# Incremental and minimised-difference Fock builds

## Premises

I work in closed-shell Hartree–Fock theory with $N$ real basis functions $\chi_\mu$ at fixed geometry. Formulas are in atomic units, and I take arithmetic to be free of rounding. The density matrix $D=2\sum_a C_aC_a^T$, summed over the coefficient columns of the occupied orbitals, is real and symmetric. The Fock matrix is $F=h+G(D)$, where $h$ is the one-electron matrix and, for any real symmetric $X$,

$$G(X)_{\mu\nu}=\sum_{\kappa\sigma}X_{\kappa\sigma}\left[(\mu\nu|\kappa\sigma)-\tfrac12(\mu\kappa|\nu\sigma)\right].\tag{1}$$

Here $(\mu\nu|\kappa\sigma)$ is the Coulomb energy of the distributions $\chi_\mu\chi_\nu$ and $\chi_\kappa\chi_\sigma$. The integrals do not depend on $X$, so $G$ is linear.

The self-consistent-field (SCF) iteration supplies densities $D_1,D_2,\dots$. I treat this sequence as given and derive the error of the two-electron matrix built for each member.

## One screened build

The Coulomb kernel has the positive Fourier transform $4\pi/k^2$, so it defines an inner product. The Cauchy–Schwarz inequality then gives

$$|(\mu\nu|\kappa\sigma)|\le Q_{\mu\nu}Q_{\kappa\sigma},\qquad Q_{\mu\nu}=(\mu\nu|\mu\nu)^{1/2}.$$

I fix a threshold $\tau$. In (1) I omit a Coulomb term if $Q_{\mu\nu}Q_{\kappa\sigma}|X_{\kappa\sigma}|<\tau$, and an exchange term if $Q_{\mu\kappa}Q_{\nu\sigma}|X_{\kappa\sigma}|<\tau$. The screened build is

$$\tilde G(X)=G(X)+E(X),$$

where $E(X)$ is minus the sum of the omitted terms. The omitted set depends on $X$, so I cannot use linearity for $E$.

From now on, absolute-value bars around a matrix refer to one fixed element. Let $\epsilon$ be a bound on the single-build error of that element, valid for every $X$:

$$|E(X)|\le\epsilon.\tag{2}$$

An element contains $N^2$ Coulomb terms and $N^2$ exchange terms of weight $\tfrac12$, so $\epsilon=\tfrac32N^2\tau$ is one such bound.

To measure the argument of a build I use the Frobenius norm of its elements in the working basis,

$$\|X\|^2=\sum_{\kappa\sigma}X_{\kappa\sigma}^2=\operatorname{Tr}X^2,$$

where the second equality uses symmetry. Since $|X_{\kappa\sigma}|\le\|X\|$, a surviving term must have a product of $Q$ factors of at least $\tau/\|X\|$. The number of terms meeting this condition cannot increase as $\|X\|$ falls. Minimising $\|X\|$ therefore minimises an upper bound on the number of terms to be evaluated.

## The simple recursion

With $\Delta_n=D_n-D_{n-1}$, linearity gives $G(D_n)=G(D_{n-1})+G(\Delta_n)$. I denote the stored matrices by $\hat G_n$ and build

$$\hat G_1=\tilde G(D_1),\qquad \hat G_n=\hat G_{n-1}+\tilde G(\Delta_n).$$

Subtracting the unscreened identity shows that the error $\eta_n=\hat G_n-G(D_n)$ obeys $\eta_n=\eta_{n-1}+E(\Delta_n)$. Summing this relation and applying the triangle inequality with (2), I obtain

$$\eta_n=E(D_1)+\sum_{k=2}^nE(\Delta_k),\qquad |\eta_n|\le n\epsilon.\tag{3}$$

The bound is $n$ times the single-build bound $\epsilon$. The actual error $E(D_n)$ of a full build does not enter it. Replacing $\hat G_n$ by a full build $\tilde G(D_n)$ restarts the count at one.

## The minimised difference

I now keep a set of earlier densities, labelled by $i<n$, together with their $\hat G_i$. For arbitrary real coefficients $c_i$ I define the remainder $R_n=D_n-\sum_ic_iD_i$. Linearity gives

$$G(D_n)=\sum_ic_i\,G(D_i)+G\Big(D_n-\sum_ic_iD_i\Big).\tag{4}$$

The coefficients need no constraint, because the remainder restores whatever the combination misses. I choose them to minimise

$$f(c)=\|R_n\|^2=\operatorname{Tr}D_n^2-2b^Tc+c^TAc,$$

where expanding the square has produced

$$A_{ij}=\operatorname{Tr}(D_iD_j),\qquad b_i=\operatorname{Tr}(D_iD_n).$$

The matrix $A$ is symmetric, so the gradient of $f$ is $2(Ac-b)$. It vanishes when

$$Ac=b.\tag{5}$$

Equivalently, $\operatorname{Tr}(D_iR_n)=0$ for each stored density.

To show that (5) is solvable, I note that $z^TAz=\|\sum_iz_iD_i\|^2\ge0$ for any vector $z$. If $Az=0$, then $\sum_iz_iD_i=0$ and hence $z^Tb=0$. Thus $b$ is orthogonal to the null space of the symmetric matrix $A$ and lies in its range.

For a solution $c$, expansion gives $f(c+z)=f(c)+z^TAz\ge f(c)$, so the solution is a global minimum. Two solutions differ by a null vector and give the same remainder. If the stored densities are linearly independent, $c$ itself is unique.

Inserting (5) into $f$ gives the minimum. When $D_{n-1}$ is stored, the simple recursion is one admissible choice of coefficients, so

$$\|R_n\|^2=\operatorname{Tr}D_n^2-b^Tc\le\|\Delta_n\|^2.\tag{6}$$

The screened version of (4) is $\hat G_n=\sum_ic_i\hat G_i+\tilde G(R_n)$. Subtracting (4) from it leaves

$$\eta_n=\sum_ic_i\eta_i+E(R_n).\tag{7}$$

Induction with (2) then yields

$$|\eta_n|\le w_n\epsilon,\qquad w_1=1,\qquad w_n=1+\sum_i|c_i|\,w_i.$$

The simple recursion has $w_n=n$. If $\sum_i|c_i|\le1$ at every step, then $w_n\le1+\max_iw_i\le n$. Equation (5) imposes no such condition, so for the minimised difference I must use $w_n$ in place of $n$.

## One slowly decaying mode

Suppose that $D_k=D_\infty+\lambda^kW$, with $0<\lambda<1$ and with $D_\infty$ and $W$ linearly independent. Then $\Delta_k=-(1-\lambda)\lambda^{k-1}W$.

If every term of $\Delta_{K+1}$ is omitted, so is every term of the later, smaller increments, and the simple recursion stays at $\hat G_K$. Its error changes by $G(D_K-D_n)=\lambda^K(1-\lambda^{n-K})G(W)$. Since $E(\Delta_{K+1})=(1-\lambda)\lambda^KG(W)$,

$$\eta_n-\eta_K=\frac{1-\lambda^{n-K}}{1-\lambda}\,E(\Delta_{K+1}).\tag{8}$$

As $\lambda\to1$ the factor tends to $n-K$, so slow convergence approaches the linear growth allowed by (3).

Substitution also shows that $D_n=(1+\lambda)D_{n-1}-\lambda D_{n-2}$. With these two densities stored, (5) therefore gives a zero remainder, and the coefficients have $\sum_i|c_i|=1+2\lambda$.

## Illustration: a model Na₂₀ cluster

All numbers below belong to an assumed model: a regular ring of 20 sites $\mu=0,\dots,19$, with one orthonormal orbital and one electron per site. I assume that $h$ depends on the site separation alone and that

$$(\mu\nu|\kappa\sigma)=\delta_{\mu\nu}\delta_{\kappa\sigma}\gamma_{|\mu-\kappa|},\qquad \gamma_s=(a^2+r_s^2)^{-1/2},\qquad r_s=d\,\frac{\sin(\pi s/20)}{\sin(\pi/20)}.$$

The assumed spacing is $d$ = 3.5 Å and the assumed softening length is $a$ = 3 Å. The Schwarz inequality holds because $Q_{\mu\mu}^2=\gamma_0\ge\gamma_s$.

I freeze the nine ring orbitals of wave number $q=0,\pm1,\dots,\pm4$ as doubly occupied. The last two electrons occupy $u\cos\theta+v\sin\theta$, formed from the degenerate pair

$$u_\mu=\frac{\cos(\pi\mu/2)}{\sqrt{10}},\qquad v_\mu=\frac{\sin(\pi\mu/2)}{\sqrt{10}}.$$

With $\phi=\pi/2-2\theta$, $U=uu^T-vv^T$ and $V=uv^T+vu^T$, the density is

$$D=\bar D+U\sin\phi+V\cos\phi.$$

Here $\bar D$ has occupation 2 on the frozen orbitals and 1 on each of $u$ and $v$. The three matrices are mutually orthogonal under the trace, with squared norms 38, 2 and 2. Hence

$$\operatorname{Tr}(D_iD_j)=38+2\cos(\phi_i-\phi_j).\tag{9}$$

**The SCF sequence.** The elements $U_{\mu\nu}=\tfrac1{10}\cos[\pi(\mu+\nu)/2]$ vanish at odd separations, and $V_{\mu\nu}=\tfrac1{10}\sin[\pi(\mu+\nu)/2]$ vanish at even ones. Let $S_e$ and $S_o$ be the sums of $\gamma_s$ over even and odd $s$ from 0 to 19. Equation (1) gives

$$\operatorname{Tr}[UG(U)]=\frac{S_e-S_o}{5}-\frac{S_e}{10},\qquad \operatorname{Tr}[VG(V)]=-\frac{S_o}{10},$$

and the cross traces vanish. By ring symmetry, $h+G(\bar D)$ is a multiple of the identity within the pair. Apart from that constant, the Fock matrix in the pair is

$$-\frac{S_o}{20}\,(\lambda U\sin\phi+V\cos\phi),\qquad \lambda=2-\frac{S_e}{S_o}.$$

Since $U$ and $V$ act as Pauli matrices there, occupying the lower eigenvector gives $\tan\phi_{k+1}=\lambda\tan\phi_k$. Starting from $\phi_1=\pi/4$, the unscreened iterates have $\tan\phi_k=\lambda^{k-1}$, with $\lambda$ = 0.9385.

**Remainders.** Storing the two preceding densities and solving (5) with (9), I find:

| $n$ | $\lVert\Delta_n\rVert$ | $\lVert R_n\rVert$ | $\sum_i\lvert c_i\rvert$ |
|---|---|---|---|
| 3 | 0.0447 | 0.00138 | 2.99 |
| 20 | 0.0253 | 4.54 × 10⁻⁴ | 2.90 |
| 40 | 0.00774 | 4.26 × 10⁻⁵ | 2.88 |

Each row satisfies (6). The last coefficient sum lies within one percent of the single-mode value $1+2\lambda$ = 2.88.

**Screening error.** I assume $\tau$ = 10⁻⁶ hartree and follow the element $(\mu,\nu)=(0,2)$. Because $\bar D_{02}=\tfrac1{10}\sum_{q=-4}^{5}\cos(\pi q/5)=0$ and $V_{02}=0$, this element is

$$G(D)_{02}=-\tfrac12\gamma_2D_{02}=\frac{\gamma_2}{20}\sin\phi.$$

Its single exchange term is omitted when $\gamma_0|X_{02}|<\tau$. I can therefore take $\epsilon=\gamma_2\tau/(2\gamma_0)$, which is 1.99 × 10⁻⁷ hartree.

The simple recursion keeps this term through step $K$ = 112 and omits it afterwards. At $n$ = 150 the error is

$$(\eta_n)_{02}=\frac{\gamma_2}{20}(\sin\phi_K-\sin\phi_n),$$

or 2.78 × 10⁻⁶ hartree. This is 14.0 times $\epsilon$ and 14.8 times the first omitted contribution; the geometric factor in (8) is 14.8. A full build at the same step keeps the term and has no error in this element.

The step number $n$ runs up to 150 in the figure, which shows the error of the simple recursion in units of $\epsilon$ at fixed $\tau$ = 10⁻⁶ hartree and $\lambda$ = 0.9385. The error is zero through $K$ = 112 and exceeds the single-build bound from the second omitted increment onwards, although each omitted contribution is smaller than $\epsilon$. It starts along the straight line that (8) gives for $\lambda\to1$ and bends below it as the increments decay.

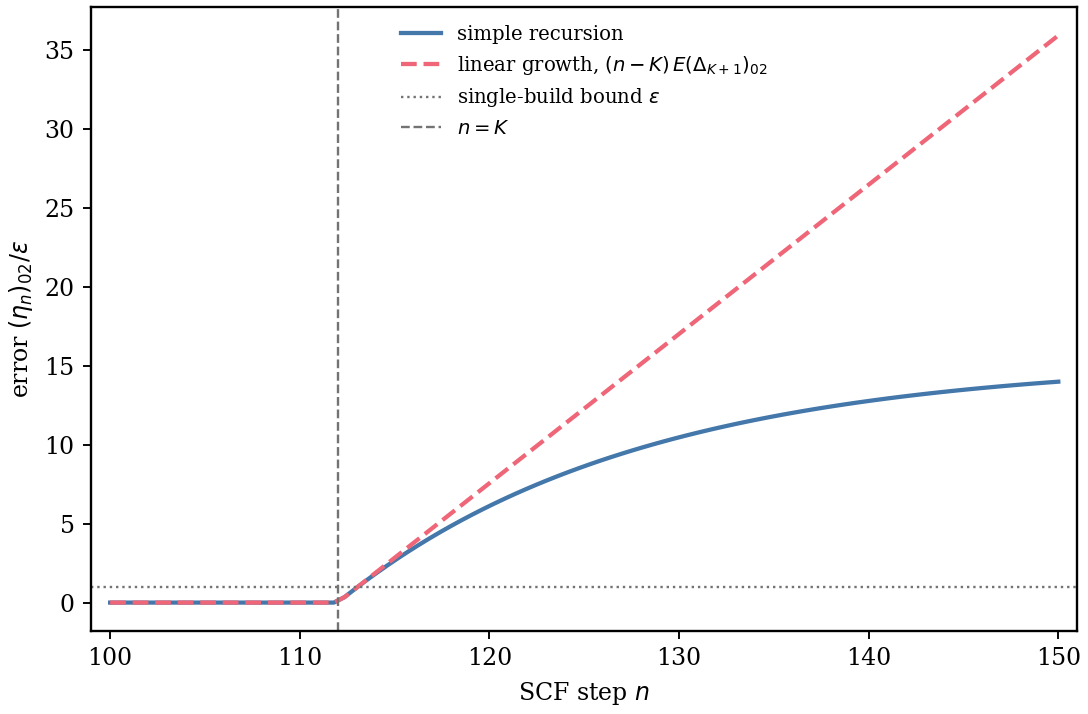

For the minimised difference I store $D_1$, $D_2$ and $D_3$ as they appear and retain them. The $(0,2)$ elements of $D_1$, $R_2$ and $R_3$ all pass the threshold, so the three stored values are free of screening error. Three distinct points on a circle are not collinear, so these densities span $\bar D$, $U$ and $V$, and $R_n=0$ for $n\ge4$. By (7), the element then stays free of screening error with no further integrals evaluated. At $n$ = 150 the coefficients have $\sum_i|c_i|$ = 1080, so by the same equation an error of magnitude $\delta$ in each stored value could enter $\hat G_n$ as up to 1080 times $\delta$.